# Capillary tension in a filled porous film: a three-coordinate model

A film on a rigid substrate has pores filled with liquid at relative vapour pressure $x\le 1$. While the pores remain filled, its in-plane stress relative to $x=1$ is

$$\Delta\sigma=-b\,\frac{1-2\nu}{1-\nu}\,\frac{RT}{V_m}\ln x ,$$

where $b$ is the Biot coefficient, $\nu$ the drained Poisson ratio and $V_m$ the liquid's molar volume. A cell with three coordinates reproduces this exactly.

## Conventions and premises

- Stress is positive in tension. It is the total stress, carried by solid and liquid together.
- All changes are counted from $x=1$. Strains are small and the solid is linear and isotropic.
- The total gas pressure, the temperature and the solid–liquid surface stress stay constant.
- The vapour is ideal and the liquid incompressible. Equal chemical potentials then give the liquid pressure change $p=(RT/V_m)\ln x$.

## The model

The coordinates are the equal in-plane strains $e$, the normal strain $u$, and the pore volume change $q$ per initial cell volume. With $\theta=2e+u$ and initial porosity $\phi$, the elastic energy per volume is

$$W=\frac{1}{2}\,S(\theta-q)^2+\frac{1}{2}\,H(q-\phi\theta)^2+\frac{2}{3}\,G(u-e)^2 .$$

The three terms are springs for the volume change of the solid, for the departure of the pore from uniform scaling, and for shear. Virtual work, $dW=2\sigma\,de+\sigma_z\,du+p\,dq$, defines the stresses.

The pore balance $\partial W/\partial q=p$ gives

$$q=b\theta+\frac{p}{S+H},\qquad b=\frac{S+\phi H}{S+H}.$$

Inserting $q$ into the other two derivatives gives

$$\sigma=K\theta-bp-\frac{2}{3}\,G(u-e),\qquad \sigma_z=K\theta-bp+\frac{4}{3}\,G(u-e),$$

with $K=(1-\phi)^2SH/(S+H)$. A drained pull along the normal ($p=0$, $\sigma=0$) yields

$$\nu=-\frac{e}{u}=\frac{K-\frac{2}{3}\,G}{2\left(K+\frac{1}{3}\,G\right)} .$$

## Clamped film

The substrate sets $e=0$, and the constant gas pressure sets $\sigma_z=0$. Hence

$$u=\frac{bp}{K+\frac{4}{3}\,G},\qquad \sigma=\sigma-\sigma_z=-2Gu=-\frac{2G}{K+\frac{4}{3}\,G}\,bp .$$

The expression for $\nu$ gives $(1-2\nu)/(1-\nu)=2G/(K+\frac{4}{3}\,G)$. Substituting this and $p$ turns $\sigma$ into the general statement, for every positive $S$, $H$, $G$ and $0<\phi<1$.

## Numbers

Take a model alcohol in a model mesoporous oxide at $T=$ 300 K and $x=$ 0.6. The assumed parameters are $V_m=$ 80 mL/mol, $\phi=$ 0.4, $S=$ 50 GPa, $H=$ 10 GPa and $G=$ 2.25 GPa. They give $b=$ 0.900 and $\nu=$ 0.200.

| Quantity | Value |
|---|---|
| Liquid pressure change $p$ | −15.9 MPa |
| Normal strain $u$ | −0.239 % |
| $\sigma$ from the model's balance equations | 10.8 MPa |
| $\Delta\sigma$ from the general statement | 10.8 MPa |

The liquid pressure falls, the film thins, and the clamped in-plane directions go into tension. The two stresses agree because the model's own $b$ and $\nu$ enter the general statement; these values belong to the model.

The plot below shows the film stress $\Delta\sigma$ and the liquid pressure change $p$ against $x$ for pores that remain filled, with $T=$ 300 K and the assumed parameters above held fixed. Both start from zero at $x=1$; as $x$ falls, the liquid pressure drops and the tension in the film rises, always by 0.675 times the pressure drop.

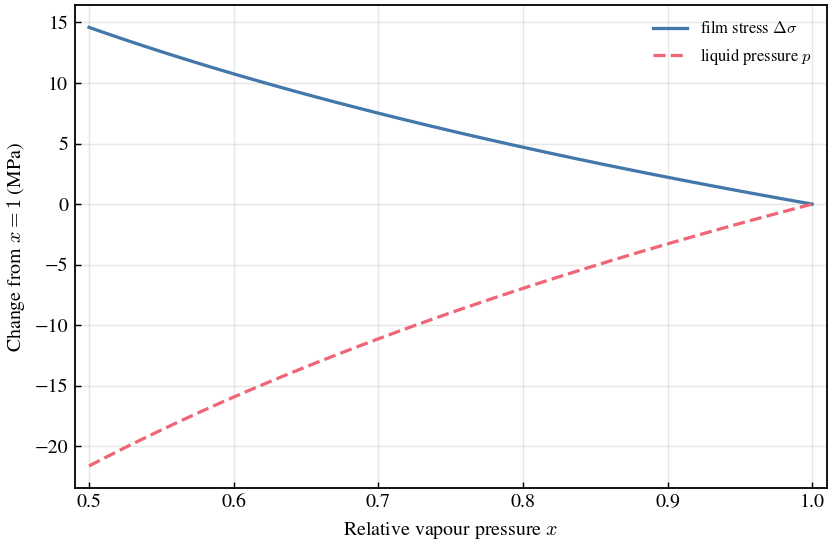

